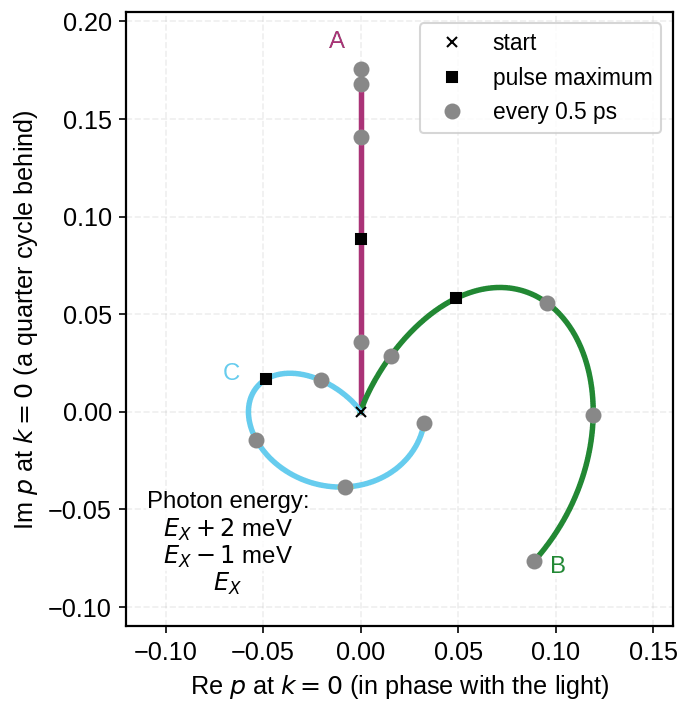

Follow one electron state at $k=0$ in a GaAs-like quantum well while a 1 ps pulse passes. The complex number $p$ measures its coherence between valence and conduction band. Each curve is the path of $p$ for one photon energy, calculated for a single undamped exciton of energy $E_X$ in linear response. Phases are measured against the light wave, so time appears only through the markers. From the first grey dot onward, dots and square together tick every 0.5 ps; the starting cross lies 2.5 ps before that dot.

**1. Find the push.** Start with A, which never turns. Exciton and light keep step, so all its motion comes from the pulse, and the push points straight up. From the first dot onward, the gaps between successive markers show the pulse's strength: wide around the square, narrow near the top.

**2. Find the turn.** On the other curves, $p$ also rotates about the origin, because exciton and light run at different frequencies. Upward means a quarter cycle behind the light, so a clockwise turn means that the exciton is gaining on it. Its frequency is then the higher one, and the photon energy lies below $E_X$. Curve B turns this way.

**3. Measure the detuning.** Late in the pulse the push is weak and the turn dominates. Seen from the origin, B's last two dots are about 40° apart, or 0.70 rad in 0.5 ps. Hence

$$|E_X-\hbar\omega|\approx 0.658\ \text{meV ps}\times\frac{0.70}{0.5\ \text{ps}}\approx 0.92\ \text{meV}.$$

This picks out the 1 meV entry in the list. The estimate is slightly low because the pulse's tail still pushes upward, against B's clockwise motion. Do the same for C: both the sense of rotation and the angle between its last two dots should lead you to the remaining entry.

**4. Follow the population.** At this weak excitation the electron's probability of being in the conduction band is close to $|p|^2$, the squared distance from the origin. Rotation leaves that distance alone; only the push changes it. An upward push lengthens $p$ while the path is above the horizontal axis and shortens it below. Each turning path is therefore farthest from the origin exactly where it crosses that axis.

Now follow C through its crossing. Read its distance from the origin there, then at the last dot, and square the ratio of the later to the earlier. Only about a third of the peak population is left. No collisions or decay are included in this calculation, so the loss is not dephasing. The electron has slipped into a phase in which the same pulse that excited it drives it back down, and the energy returns to the light.

**5. Compare the endings.** B crosses the axis much later than C, when little of the pulse remains to take population back. Detuning thus acts through timing: the faster $p$ turns, the more of the pulse arrives after the exchange has reversed direction.